# Two nickel faces and one tube: the best gas composition for transport

## The model

Nickel is carried through the gas by the reaction

$$\mathrm{Ni(s)+4\,CO(g)\rightleftharpoons Ni(CO)_4(g)},$$

which is the case $i=1$, $k=4$, $j=1$ of $i\,\mathrm{A(s)}+k\,\mathrm{B(g)}\rightleftharpoons j\,\mathrm{C(g)}$. The smallest transport model has two sites and one link. Site 1 is a nickel face at $z=0$ and temperature $T_1$, site 2 is a nickel face at $z=L$ and $T_2>T_1$, and the link is a tube of constant cross-section. The premises are:

- The gas is an ideal mixture of CO (B) and carbonyl (C) at a uniform, fixed pressure $P$.
- At each face the gas is in equilibrium with pure solid of unit activity. Nothing reacts in between.
- Transport is steady and one-dimensional, without buoyant convection or thermal diffusion.
- The product $cD$ of total gas concentration and binary diffusion coefficient is assumed independent of temperature, pressure and composition.
- The standard reaction enthalpy $\Delta H^\circ<0$ and entropy $\Delta S^\circ$ are assumed constant.

Let $x$ be the mole fraction of carbonyl and $P^\circ$ the standard pressure. The law of mass action at either face reads

$$Q(x)\equiv\frac{x}{(1-x)^4}=K\left(\frac{P}{P^\circ}\right)^3,\qquad \ln K=-\frac{\Delta H^\circ}{RT}+\frac{\Delta S^\circ}{R}.\tag{1}$$

**Predict.** Which face loses nickel?

The two faces differ in $\ln K$ by

$$\delta=\ln\frac{K_1}{K_2}=-\frac{\Delta H^\circ}{R}\left(\frac1{T_1}-\frac1{T_2}\right)>0.$$

Since $Q$ rises steadily from zero to infinity with $x$, each face has one equilibrium composition, and $x_1>x_2$. Carbonyl diffuses from site 1 to site 2, so the cold face is etched and the hot face grows.

## The link

Let $J$ be the reaction flux: the moles of reaction per area and time, running forward at site 1 and backward at site 2. Molar fluxes $N$ count as positive along $+z$.

**Predict.** Is the total molar flux of gas zero?

Stoichiometry requires $N_C=J$ and $N_B=-4J$. Their sum, $-3J$, is a net flow toward the cold face, called the Stefan flow. Fick's law, written relative to the molar-average motion, gives

$$N_C=-cD\frac{dx}{dz}+x\,(N_B+N_C)\quad\Longrightarrow\quad J\,(1+3x)=-cD\frac{dx}{dz}.$$

The Stefan flow opposes the carbonyl and divides its flux at a given gradient by $1+3x$. Because $J$ is constant along the tube, integration gives the reduced flux

$$\Phi\equiv\frac{JL}{cD}=\int_{x_2}^{x_1}\frac{dx}{1+3x}=\frac13\ln\frac{1+3x_1}{1+3x_2}.\tag{2}$$

Equations (1) and (2) solve the model.

## A small temperature difference

**Predict.** For a small fixed $\delta$, is transport fastest in nearly pure CO, in nearly pure carbonyl, or in between?

Differentiating $\ln Q$ gives

$$d\ln Q=\left(\frac1x+\frac4{1-x}\right)dx=\frac{1+3x}{x(1-x)}\,dx.$$

With $\ln Q$ as the variable of integration, equation (2) becomes

$$\Phi=\int_{\ln Q(x_2)}^{\ln Q(x_1)}f\,d\ln Q,\qquad f(x)=\frac{x(1-x)}{(1+3x)^2}.\tag{3}$$

One factor $1+3x$ comes from the equilibrium and the other from the Stefan flow. By equation (1), the window of integration has width $\delta$, and a change of pressure slides it without changing that width. As $\delta\to0$, therefore, $\Phi/\delta\to f(x)$.

The function $f$ vanishes for both pure gases. Its peak follows from the identity

$$f=\frac1{16}-\frac{(1-5x)^2}{16\,(1+3x)^2}.$$

The maximum is $1/16$ at $x=1/5$, where the gas holds four CO molecules for each carbonyl molecule.

**Predict.** Which way would the peak move if the Stefan term were dropped?

One factor $1+3x$ would disappear, leaving

$$f_0=\frac{x(1-x)}{1+3x}=\frac19-\frac{(1-3x)^2}{9\,(1+3x)}.$$

The peak would move up to $x=1/3$ and be too high by the factor $16/9$.

## A finite temperature difference

**Predict.** Where should a window of finite width sit to enclose the largest area under $f$?

Both limits in equation (3) move by $3\,d\ln P$, so

$$\frac{d\Phi}{d\ln P}=3\,[f(x_1)-f(x_2)].$$

The area is stationary when $f$ has equal heights at the two ends. To solve this condition, put $u=4x/(1-x)$. Then

$$x=\frac{u}{4+u},\qquad f=\frac{u}{4(1+u)^2},\qquad Q=\frac{u(4+u)^3}{4^4},$$

$$f(x_1)-f(x_2)=\frac{(u_1-u_2)(1-u_1u_2)}{4(1+u_1)^2(1+u_2)^2}.$$

Here $u_1>u_2$, and the product $u_1u_2$ rises with pressure. The flux thus has a single maximum, at $u_1u_2=1$. Write $u_1=e^s$ and $u_2=e^{-s}$, so that the two faces lie on opposite sides of $u=1$, which is $x=1/5$. Equations (1) and (2) give the optimum in closed parametric form:

$$\delta=2s+3g,\qquad \Phi_{\max}=\frac{s-g}{3},\qquad g=\ln\frac{4+e^{s}}{4+e^{-s}}.\tag{4}$$

The pressure that produces it is $P_{\rm opt}=P^\circ\,[Q(x_1)/K_1]^{1/3}$.

**Predict.** Is $\Phi_{\max}$ above or below $\delta/16$?

It is below, because $\Phi/\delta$ is an average of $f$, whose peak value is $1/16$. Inserting $g=2s/5+4s^3/5^3+O(s^5)$ into equation (4) and eliminating $s$ gives

$$\Phi_{\max}=\frac{\delta}{16}\left[1-\frac1{12}\left(\frac{5\delta}{16}\right)^2+O(\delta^4)\right].\tag{5}$$

## Numbers

Take the assumed model parameters $\Delta H^\circ$ = −160 kJ/mol, $\Delta S^\circ$ = −410 J/(mol K) and $cD$ = 0.0005 mol/(m s), with $P^\circ$ = 100 kPa. The results that rest on them belong to the model. Let the faces be 10 cm apart, at 395 K and 405 K.

Then $K_1$ = 0.552, $K_2$ = 0.166 and $\delta$ = 1.203. Equation (4) gives $s$ = 0.374 and $P_{\rm opt}$ = 119 kPa.

In the table, $x_1$ and $x_2$ solve equation (1), and $\Phi$ comes from equation (2). The composition $\bar x$ at the centre of the window solves equation (1) with $K=\sqrt{K_1K_2}$, and $f(\bar x)$ is the small-difference value of $\Phi/\delta$.

| $P$ (kPa) | $x_1$ | $x_2$ | $\bar x$ | $\Phi/\delta$ | $f(\bar x)$ |
|---|---|---|---|---|---|
| 40 | 0.0311 | 0.0102 | 0.0180 | 0.0164 | 0.0159 |
| 80 | 0.149 | 0.0649 | 0.101 | 0.0528 | 0.0535 |
| 119 | 0.267 | 0.147 | 0.203 | 0.0618 | 0.0625 |
| 200 | 0.439 | 0.307 | 0.373 | 0.0520 | 0.0521 |
| 500 | 0.684 | 0.589 | 0.639 | 0.0272 | 0.0271 |

Above $P_{\rm opt}$ the gas holds more carbonyl but carries less nickel. The largest flux is $J$ = 3.72 × 10⁻⁴ mol/(m² s).

Raising the pressure slides the window of equation (3) across the peak of $f$, and the plot follows $\Phi/\delta$ along the way, with the faces held at 395 K and 405 K. The flux stays close to the small-difference value $f(\bar x)$ and peaks just below $1/16$ at $P_{\rm opt}$ = 119 kPa. Without the Stefan term, equation (2) would read $\Phi=x_1-x_2$, and the maximum would be higher and lie at a higher pressure.

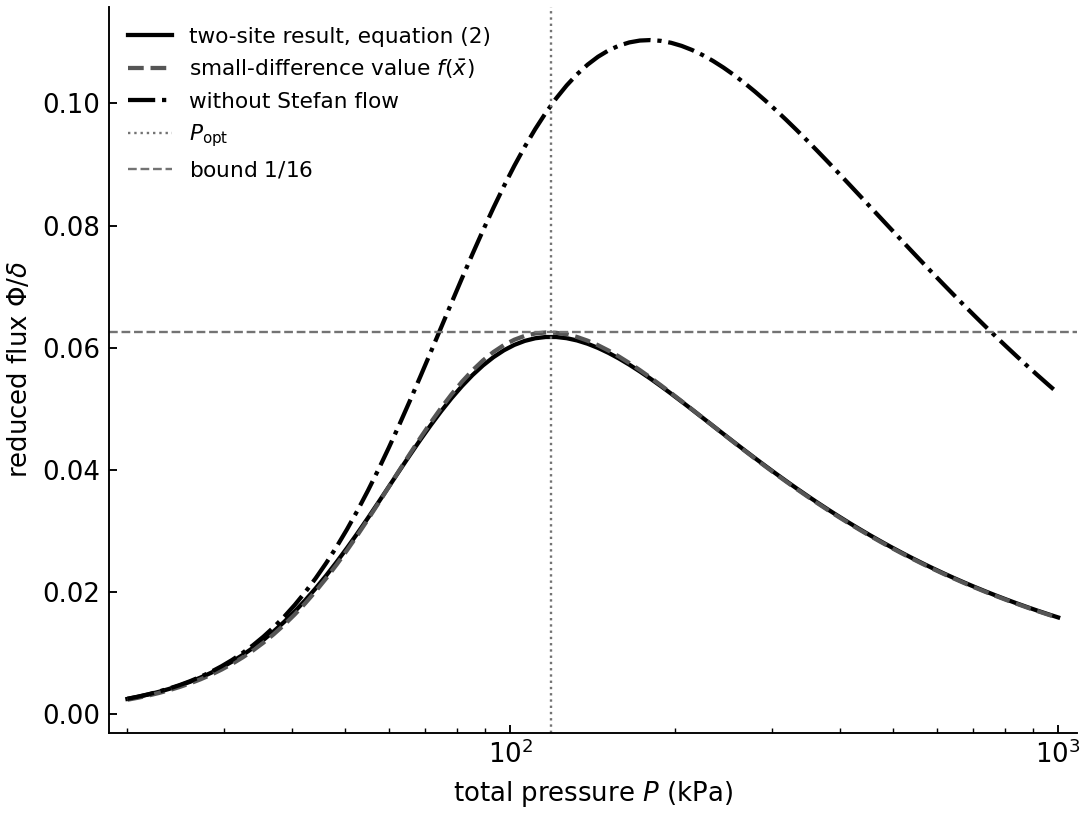

## The general statement

**Predict.** What replaces $1+3x$ for arbitrary $j$ and $k$?

Keep the premises of the model, and let $x$ be the mole fraction of C. Now $N_C=jJ$ and $N_B=-kJ$, and mass action reads $x^j/(1-x)^k=K(P/P^\circ)^{k-j}$. At fixed pressure, Fick's law and the equilibrium condition contain the same factor $w=j(1-x)+kx$:

$$J\,w=-cD\frac{dx}{dz},\qquad d\ln K=\frac{w}{x(1-x)}\,dx.$$

In the limit of a small temperature difference, with $d\ln K/dz$ standing for $-\delta/L$, they combine to

$$J=-cD\,\frac{x(1-x)}{w^2}\,\frac{d\ln K}{dz}.$$

Since $w^2-4jk\,x(1-x)=[j(1-x)-kx]^2$, the fraction $x(1-x)/w^2$ is at most $1/(4jk)$, with equality when $j(1-x)=kx$. Among compositions compared at the same $cD$ and the same $d\ln K/dz$, the optimum is therefore

$$\boxed{x=\frac{j}{j+k},\qquad |J|_{\max}=\frac{cD}{4jk}\left|\frac{d\ln K}{dz}\right|.}$$

The solid is carried at the rate $i|J|$.

For $j=1$ and $k=4$ this returns the two-site values $1/5$ and $1/16$. With the numbers above it gives 3.76 × 10⁻⁴ mol/(m² s). The two-site maximum lies 1.16 % lower, and the quadratic term of equation (5) gives 1.18 % for this difference.

**Predict.** Does the nickel flux change if the reaction is written with all coefficients doubled?

The optimum $j/(j+k)$ stays at $1/5$. The gradient of $\ln K$ doubles and $jk$ quadruples, so $J$ is halved. Each mole of reaction now carries two moles of nickel, and the nickel flux $i|J|$ is unchanged.